\textbf{Student:} A dislocation in silicon must cross from one Peierls valley to the next. A kink pair costs $2F_k$, and stress does work as the kinks separate. Why is the barrier not simply $2F_k$ minus something linear in stress?

\textbf{Lecturer:} Because the critical separation itself depends on stress. Take an undissociated straight line in an isotropic elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$. The Burgers vector has length $b$ and makes an angle $\theta$ with the line. The valleys are $h$ apart, and $\sigma>0$ is the shear stress resolved on the slip plane along the Burgers vector. Let $F_k$ be the free energy of one isolated kink on a given site, with sites $a$ apart along the line. Two opposite kinks at separation $q\gg h$ then have
\begin{equation}
F(q)=2F_k-\frac{A}{q}-\sigma b h q .
\end{equation}
The last term is the work done by the Peach--Koehler force $\sigma b$ per length on the swept area $hq$.

\textbf{Student:} You have hidden the elasticity in $A$. Why $1/q$, and does the character of the dislocation matter?

\textbf{Lecturer:} It does. Describe the line by a small displacement $u(x)$ in the slip plane. To second order its elastic energy is a quadratic form in the slope. Elasticity supplies no length of its own, so the kernel must fall as the inverse distance:
\begin{equation}
U=\frac12\iint u'(x)\,u'(y)\,\frac{\Gamma}{2|x-y|}\,dx\,dy .
\end{equation}
To find $\Gamma$, tilt a line of length $R$ by a small slope $\delta$, with core cutoff $r_0$. The double integral of $1/(2|x-y|)$ over $|x-y|>r_0$ is $R\ln(R/r_0)-R+r_0$, so the leading logarithm of $U$ is $\frac12\Gamma\delta^2R\ln(R/r_0)$.

The straight-line energy per length is $E(\theta)\ln(R/r_0)$, with
\begin{equation}
E(\theta)=\frac{\mu b^2}{4\pi}\left(\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right).
\end{equation}
Expand $E(\theta+\delta)\sqrt{1+\delta^2}$. The linear term integrates to zero for a kink pair, since the line returns to its first valley. The quadratic term is $\frac12(E+E'')\delta^2$. Hence
\begin{equation}
\Gamma=E+E''=\frac{\mu b^2}{4\pi}g,\qquad
g=\frac{(1+\nu)\cos^2\theta+(1-2\nu)\sin^2\theta}{1-\nu}.
\end{equation}
A kink pair has slope $u'=h\,\delta_D(x)-h\,\delta_D(x-q)$, where $\delta_D$ is the Dirac delta. The self terms belong to $F_k$. The two cross terms give $-\Gamma h^2/(2q)$, so
\begin{equation}
A=\frac{g\mu b^2h^2}{8\pi}.
\end{equation}
For the 60$^\circ$ dislocation, $\cos^2\theta=1/4$ and $g=(1-5\nu/4)/(1-\nu)$.

\textbf{Student:} Then the barrier is a matter of differentiating.

\textbf{Lecturer:} Yes. Setting $F'(q)=A/q^2-\sigma bh=0$ gives
\begin{equation}
q^*=\sqrt{\frac{A}{\sigma bh}}=\sqrt{\frac{g\mu bh}{8\pi\sigma}} .
\end{equation}
Since $F''=-2A/q^3<0$, this is a maximum. There the attraction and the work are equal, each being $\sqrt{A\sigma bh}$. Therefore
\begin{equation}
F^*=2F_k-\Delta,\qquad
\Delta=2\sqrt{A\sigma bh}=\sqrt{\frac{g\mu\sigma b^3h^3}{2\pi}} .
\end{equation}
The stress enters as a square root because raising it also shortens $q^*$.

\textbf{Student:} A barrier is not yet a rate. Could I put an attempt frequency in front of $\exp(-F^*/kT)$ and stop?

\textbf{Lecturer:} That would leave out repeated recrossings of the barrier. Let the kinks diffuse. With no stress, a kink hops at rate $w=f_0\exp(-W_m/kT)$ in each direction, where $f_0$ is an attempt frequency and $W_m$ the migration barrier. Its mean-square displacement grows as $2wa^2t$, so
\begin{equation}
D_k=a^2f_0e^{-W_m/kT}.
\end{equation}
Under stress, one hop does work $\sigma bha$. Taking the hop's saddle halfway between sites, the barrier falls by half this work forwards and rises by half backwards. The drift speed is
\begin{equation}
v_k=2aw\sinh\!\left(\frac{\sigma bha}{2kT}\right)
\simeq\frac{D_k\sigma bh}{kT},
\qquad \sigma bha\ll kT .
\end{equation}

\textbf{Student:} For a pair, both kinks move. Does that change the diffusion coefficient?

\textbf{Lecturer:} It doubles it. The two hop independently, so their separation diffuses with $2D_k$. Let $\rho(q)\,dq$ be the number of pairs per length of line with separation in $dq$. There are $1/a$ positions per length for the first kink and $dq/a$ for the second, so for dilute pairs
\begin{equation}
\rho_{\rm eq}(q)=a^{-2}e^{-F(q)/kT}.
\end{equation}
Treating $q$ as continuous, the Smoluchowski flux is
\begin{equation}
J=-2D_k\left(\rho'+\frac{F'}{kT}\rho\right)
=-2D_k\rho_{\rm eq}\frac{d}{dq}\left(\frac{\rho}{\rho_{\rm eq}}\right).
\end{equation}
In a steady state $J$ does not depend on $q$. The straight line maintains $\rho/\rho_{\rm eq}=1$ at small $q$, and pairs that escape to large $q$ are removed, so the ratio tends to zero there. Divide by $2D_k\rho_{\rm eq}$ and integrate:
\begin{equation}
J=\frac{2D_k}{a^2}\left[\int_0^\infty e^{F(q)/kT}\,dq\right]^{-1}.
\end{equation}
This $J$ is the number of successful pair nucleations per time and per length.

\textbf{Student:} But your $1/q$ law was derived for $q\gg h$, and now you integrate from zero.

\textbf{Lecturer:} The integrand contains $\exp[-A/(qkT)]$, which vanishes as $q\to0$. Extending the law to zero is a premise of the model, and we can test the weight of small separations in the numerical case. Write $z=\Delta/kT$ and substitute $q=q^*e^s$. The stress and interaction terms in the exponent become $-z\cosh s$, and the odd part of $e^s$ integrates to zero. Thus
\begin{equation}
\int_0^\infty e^{F/kT}dq
=q^*e^{2F_k/kT}\int_{-\infty}^{\infty}e^{-z\cosh s}\cosh s\,ds
=2q^*e^{2F_k/kT}K_1(z),
\end{equation}
where $K_1$ is the modified Bessel function of the second kind. The nucleation rate is
\begin{equation}
J=\frac{D_k}{a^2q^*}\frac{e^{-2F_k/kT}}{K_1(\Delta/kT)} .
\end{equation}

\textbf{Student:} Where has $F^*$ gone? I see $2F_k$ in the exponent.

\textbf{Lecturer:} It is shared between the exponential and the Bessel function. For $z\gg1$, $K_1(z)\simeq\sqrt{\pi/(2z)}\,e^{-z}$, and
\begin{equation}
J\simeq\frac{D_k}{a^2q^*}\sqrt{\frac{2\Delta}{\pi kT}}\;e^{-F^*/kT}.
\end{equation}
Since $D_k$ carries $\exp(-W_m/kT)$, the exponential factor of $J$ has activation free energy $F^*+W_m$.

\textbf{Student:} Now the dislocation velocity. Each pair moves the line forward by $h$, so surely $v$ is proportional to the length available for nucleation?

\textbf{Lecturer:} For a short segment, yes. Let its length be $L\gg q^*$, let its ends absorb kinks, and neglect any back stress from the ends. Pairs nucleate at rate $LJ$. If each sweeps the segment before another appears, each advances the whole segment by $h$:
\begin{equation}
v_{\rm short}=hLJ .
\end{equation}
Its activation free energy is $F^*+W_m$.

\textbf{Student:} And if I double $L$ again and again, the line becomes arbitrarily fast?

\textbf{Lecturer:} No, because kinks from different pairs meet. On a long line, let $n$ be the density of kinks of each sign. Opposite kinks approach at relative speed $2v_k$. Between two pairs, both the applied force and the attraction close the gap, so an encounter ends in annihilation. Assume that the positions of opposite kinks are uncorrelated before they meet. Then
\begin{equation}
\frac{dn}{dt}=J-2v_kn^2 ,
\end{equation}
and the steady state has $n=\sqrt{J/(2v_k)}$. Both signs advance the line as they run apart. In time $dt$ the kinks on unit length sweep an area $2nv_kh\,dt$, so
\begin{equation}
v_{\rm long}=2hnv_k=h\sqrt{2Jv_k}.
\end{equation}

\textbf{Student:} So the square root halves the whole activation free energy?

\textbf{Lecturer:} It halves that of the product. $J$ contributes $F^*+W_m$ and $v_k$ contributes another $W_m$. Half their sum is
\begin{equation}
\frac{(F^*+W_m)+W_m}{2}=\frac{F^*}{2}+W_m .
\end{equation}
The nucleation barrier is halved, while migration counts in full.

\textbf{Student:} I would like a check that does not reuse the barrier.

\textbf{Lecturer:} Take $z\ll1$, with $q^*$ still much smaller than the kink spacing. Then $zK_1(z)\to1$, and $z/q^*=2\sigma bh/kT$. The Bessel form becomes
\begin{equation}
J\to\frac{2v_k}{a^2}e^{-2F_k/kT}.
\end{equation}
The steady density is therefore $n\to a^{-1}e^{-F_k/kT}$. That is the thermal equilibrium density of isolated kinks, as weak driving requires. The factors of two in nucleation and annihilation agree.

\textbf{Student:} What separates a short segment from a long one?

\textbf{Lecturer:} Equate the two velocities:
\begin{equation}
L_c=\sqrt{\frac{2v_k}{J}}=\frac1n .
\end{equation}
A pair clears a segment in at most $L/v_k$. The expected number of further nucleations during that time is at most $JL^2/v_k=2(L/L_c)^2$. The short-segment law thus needs $L\ll L_c$, and the long-line law needs $L\gg L_c$. The latter also needs $L_c\gg q^*$, so that nucleation is complete before neighbouring pairs interfere.

\textbf{Student:} Put in silicon, then. Which numbers are measured and which are yours?

\textbf{Lecturer:} The elastic constants are compiled values by Oses (2018), with no temperature stated: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. I use them unchanged at the chosen temperature and replace the cubic crystal by its Voigt average:
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\quad
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\quad
\nu=\frac{\lambda}{2(\lambda+\mu)} .
\end{equation}
This gives $\mu=$ 68.0 GPa, $\nu=$ 0.218 and, for the 60$^\circ$ line, $g=$ 0.930.

The remaining material parameters are assumed: $b=$ 0.38 nm, $F_k=$ 0.7 eV, $W_m=$ 1.2 eV and $f_0=$ 10¹³ s$^{-1}$. On the close-packed slip plane I take $a=b$ and $h=\sqrt3\,b/2$. The velocities below are therefore those of a model silicon dislocation.

\textbf{Student:} Choose 800 K, 100 MPa and a segment of 200 nm. Does the theory's own list of conditions hold?

\textbf{Lecturer:} Let us go through it. The critical separation is $q^*=$ 1.77 nm, or 5.39 times $h$. Separations below $h$ contribute less than one thousandth of the nucleation integral. The hop work is $\sigma bha/kT=$ 0.430, for which the linear drift law agrees with the hyperbolic sine to within one part in a hundred.

How does the top of the barrier move when the stress changes? The figure shows $F(q)$ for this 60$^\circ$ line at 50, 100 and 200 MPa, with $F_k=$ 0.7 eV and the elastic constants held fixed, together with the curve on which all the maxima lie. As the stress rises, the maximum becomes lower and shifts to smaller separation.

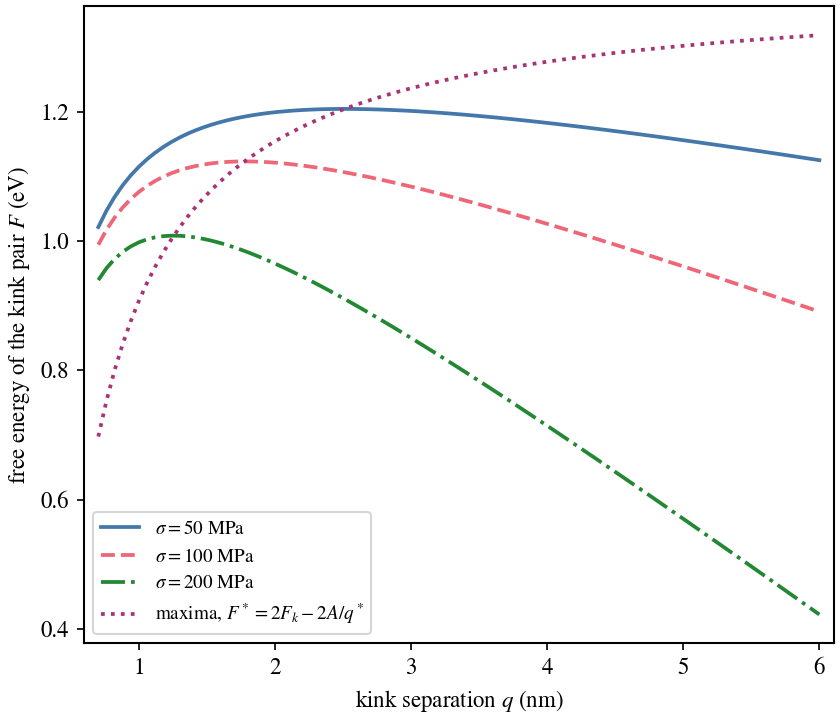

Stress lowers the barrier by $\Delta=$ 0.277 eV, leaving $F^*=$ 1.12 eV. Here $z=$ 4.02, and the large-$z$ formula gives 1.09 times the Bessel result. I keep the Bessel result:

\begin{center}
\begin{tabular}{ll}
Kink drift speed $v_k$ & 4.51 × 10⁴ nm s$^{-1}$\\
Nucleation rate $J$ & 0.0193 nm$^{-1}$ s$^{-1}$\\
Crossover length $L_c$ & 2160 nm
\end{tabular}
\end{center}

\textbf{Student:} So my segment is on the short side, with $L/L_c=$ 0.0925.

\textbf{Lecturer:} Yes, and the bound on further nucleations during one sweep is 0.0171. Your segment moves at
\begin{equation}
v_{\rm short}=hLJ,
\end{equation}
which is 1.27 nm s$^{-1}$, with activation free energy $F^*+W_m=$ 2.32 eV. A line much longer than $L_c$ moves at
\begin{equation}
v_{\rm long}=h\sqrt{2Jv_k},
\end{equation}
which is 13.7 nm s$^{-1}$, with activation free energy $F^*/2+W_m=$ 1.76 eV.